# Duty-cycle control of SiH₃ and SiH₂ in a pulsed SiH₄ plasma

## Premises and notation

Model chain, by electron impact:

$$\mathrm{SiH_4}\xrightarrow{k_1}\mathrm{SiH_3}\xrightarrow{k_2}\mathrm{SiH_2}$$

Densities are $n_0$, $n_1$, $n_2$ for SiH₄, SiH₃, SiH₂.

1. The reactor volume is well mixed. The gas feed holds $n_0$ constant.
2. The period is $T$ and the duty cycle is $D$, with $0<D<1$. In the on-phase, $0<t<DT$, the electron density is $n_e$ and $k_1,k_2$ are constant. In the off-phase, $DT<t<T$, electron-impact dissociation is zero.
3. SiH₃ is lost by conversion to SiH₂ and by other first-order processes of total frequency $\nu_1>0$. SiH₂ is lost at total frequency $\nu_2>0$. Both frequencies are constant through the period and independent of $D$.
4. SiH₂ forms from SiH₃ by electron impact and by no other path. Removed SiH₂ does not return to SiH₃.
5. The densities have reached the periodic state: $n_i(t+T)=n_i(t)$.

Here $n_e$ is the **on-phase** density; its period mean is $Dn_e$. Angle brackets denote means over a full period.

## Step 1: rate equations

On-phase:

$$\dot n_1=G-a\,n_1,\qquad \dot n_2=k_2n_e n_1-\nu_2n_2,$$

$$G=k_1n_en_0,\qquad a=\nu_1+k_2n_e .$$

Off-phase:

$$\dot n_1=-\nu_1n_1,\qquad \dot n_2=-\nu_2n_2 .$$

## Step 2: average the SiH₂ balance

Integrate $\dot n_2$ over one period. The left side is $n_2(T)-n_2(0)=0$ by periodicity. Production acts during the on-phase, loss during the whole period:

$$0=k_2n_e\int_0^{DT}n_1\,dt-\nu_2T\langle n_2\rangle .$$

Define the on-phase mean

$$\bar n_{1,\mathrm{on}}=\frac1{DT}\int_0^{DT}n_1\,dt .$$

Then

$$\frac{\langle n_2\rangle}{\langle n_1\rangle}=\frac{D\,k_2n_e}{\nu_2}\,\chi,\qquad \chi=\frac{\bar n_{1,\mathrm{on}}}{\langle n_1\rangle}.$$

No fast-pulsing assumption has entered yet. It is needed to set $\chi$ to 1.

## Step 3: periodic SiH₃ density

Let $m=n_1(0)$ and $M=n_1(DT)$. Solving the two linear equations for $n_1$:

$$n_1(t)=\frac Ga+\left(m-\frac Ga\right)e^{-at}\quad(\text{on}),$$

$$n_1(t)=M e^{-\nu_1(t-DT)}\quad(\text{off}).$$

Write $E=e^{-aDT}$ and $F=e^{-\nu_1(1-D)T}$. Matching at the two switching times gives

$$M=\frac Ga(1-E)+mE,\qquad m=FM,$$

hence

$$M=\frac Ga\,\frac{1-E}{1-EF}.$$

Since $0<F<1$, it follows that $m<M<G/a$. So $n_1$ rises through the on-phase and falls through the off-phase.

Integrating each rate equation over its own phase gives

$$\int_{\rm on}n_1\,dt=\frac{GDT-(M-m)}a,\qquad \int_{\rm off}n_1\,dt=\frac{M-m}{\nu_1}.$$

These integrals determine $\chi$ at any pulse period:

$$\chi=\frac1D\,\frac{\int_{\rm on}n_1\,dt}{\int_{\rm on}n_1\,dt+\int_{\rm off}n_1\,dt}.$$

## Step 4: bound $\chi$ and take the fast limit

**Lower bound.**

- On-phase: $\ddot n_1=-a\dot n_1<0$. The curve is concave and lies above its chord, so its mean exceeds $(m+M)/2$.
- Off-phase: $\ddot n_1=\nu_1^2n_1>0$. The curve is convex and lies below its chord, so its mean is less than $(m+M)/2$.
- The full-period mean is a weighted mean of these two. Therefore $\bar n_{1,\mathrm{on}}>\langle n_1\rangle$, and $\chi>1$.

**Upper bound.** Since $\bar n_{1,\mathrm{on}}<M$ and $\langle n_1\rangle>m$,

$$\chi<\frac Mm=e^{\nu_1(1-D)T}.$$

Together:

$$1<\chi<e^{\nu_1(1-D)T}.$$

Fast pulsing means $\nu_1(1-D)T\ll1$: SiH₃ loses a small fraction of its density between pulses. As this product tends to zero, both bounds tend to 1, so

$$\boxed{\frac{\langle n_2\rangle}{\langle n_1\rangle}=\frac{D\,k_2\,n_e}{\nu_2}}$$

**Means and instantaneous values.** The boxed result concerns period means and does not require $\nu_2T\ll1$. The total fall of $n_2$ within a period cannot exceed its integrated loss, so

$$n_{2,\max}-n_{2,\min}\le\nu_2T\langle n_2\rangle .$$

If $\nu_2T\ll1$ also holds, the ratio applies at each instant as well.

## Step 5: what the duty cycle controls

At fixed $n_e$, $k_2$ and $\nu_2$, the ratio is proportional to $D$. Lower duty shifts the radical mixture towards SiH₃, the less fragmented radical.

The absolute SiH₃ density follows from its averaged balance with $\chi\to1$:

$$Dk_1n_en_0=(\nu_1+Dk_2n_e)\langle n_1\rangle,$$

$$\langle n_1\rangle=\frac{Dk_1n_en_0}{\nu_1+Dk_2n_e}.$$

Its derivative is

$$\frac{d\langle n_1\rangle}{dD}=\frac{k_1n_en_0\,\nu_1}{(\nu_1+Dk_2n_e)^2}>0 .$$

Lower duty therefore reduces the SiH₃ density too. The gain is in selectivity, not in the amount of SiH₃.

The ratio depends on $D$ and $n_e$ through their product. If $n_e$ is raised as $1/D$ while $k_2$ and $\nu_2$ stay fixed, the ratio does not change.

## Step 6: role of the sequential premise

Relax premise 4 by adding a direct channel SiH₄ → SiH₂ with coefficient $k_d$. The averaged SiH₂ balance in the fast limit becomes

$$\nu_2\langle n_2\rangle=Dk_2n_e\langle n_1\rangle+Dk_dn_en_0 .$$

Divide by $\nu_2\langle n_1\rangle$ and insert $\langle n_1\rangle$ from Step 5:

$$\frac{\langle n_2\rangle}{\langle n_1\rangle}=\frac{Dk_2n_e}{\nu_2}\left(1+\frac{k_d}{k_1}\right)+\frac{k_d}{k_1}\frac{\nu_1}{\nu_2}.$$

The last term is independent of $D$. Direct formation thus sets a floor that duty-cycle control cannot remove. Setting $k_d=0$ recovers the boxed result.

## Numerical illustration

Take a model SiH₄ discharge obeying premises 1–5.

- Conditions: $n_e=$ 10¹¹ $\mathrm{cm^{-3}}$, $T=$ 0.1 ms, $D=$ 0.25.
- Assumed rate coefficients: $k_1=$ 2 × 10⁻¹⁰ $\mathrm{cm^3\,s^{-1}}$ and $k_2=$ 5 × 10⁻⁹ $\mathrm{cm^3\,s^{-1}}$.
- Assumed loss frequencies: $\nu_1=$ 200 $\mathrm{s^{-1}}$ and $\nu_2=$ 5000 $\mathrm{s^{-1}}$.

**Check fast pulsing.** The product $\nu_1(1-D)T$ is 0.0150. The bound gives $\chi<$ 1.015; the integrals of Step 3 give $\chi-1=$ 3.0 × 10⁻⁵.

**Evaluate the ratio.** The on-phase conversion frequency is $k_2n_e=$ 500 $\mathrm{s^{-1}}$. Multiplying by $D$ and dividing by $\nu_2$ gives $\langle n_2\rangle/\langle n_1\rangle=$ 0.0250.

For comparison, continuous operation at the same $n_e$ has $D=1$. Setting the time derivatives to zero gives the same formulas with $D=1$.

| Quantity | Pulsed | Continuous |
|---|---|---|
| Duty cycle | 0.25 | 1 |
| SiH₂/SiH₃ | 0.0250 | 0.100 |
| SiH₃ share of the two radicals | 0.976 | 0.909 |
| SiH₃/SiH₄ | 0.0154 | 0.0286 |

Here $\nu_2T=$ 0.500, so the SiH₂ density is modulated: from the start to the end of the on-phase it rises by 0.374 of its period mean. The tabulated pulsed ratio is therefore a ratio of period means. In this model, pulsing lowers SiH₂/SiH₃ by the factor $D$ and also lowers the SiH₃ density.

How short must the pulse period be for the duty cycle to control SiH₂/SiH₃? The plot shows the full ratio, with $\chi$ from Step 3, against $T$ for three duty cycles at fixed $k_2n_e=$ 500 $\mathrm{s^{-1}}$, $\nu_1=$ 200 $\mathrm{s^{-1}}$ and $\nu_2=$ 5000 $\mathrm{s^{-1}}$. For $T$ well below $1/\nu_1$ each curve is flat at the boxed value, proportional to $D$; for $T$ far above $1/\nu_1$ all three approach the continuous value, and the control is lost.

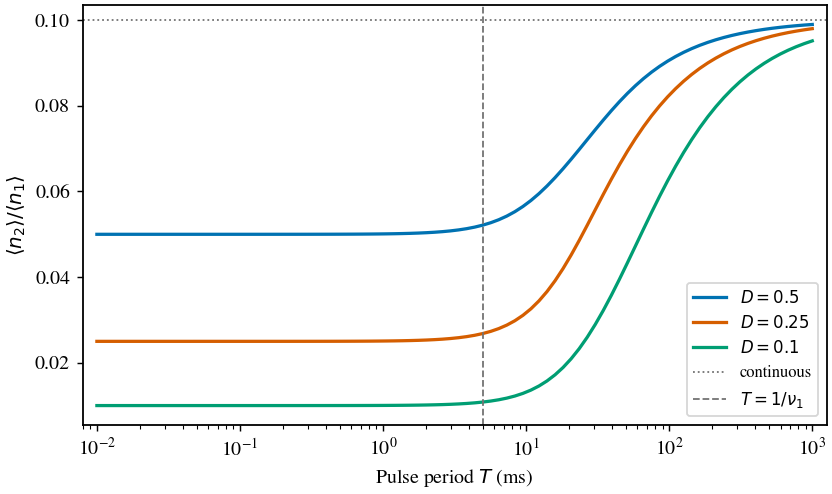

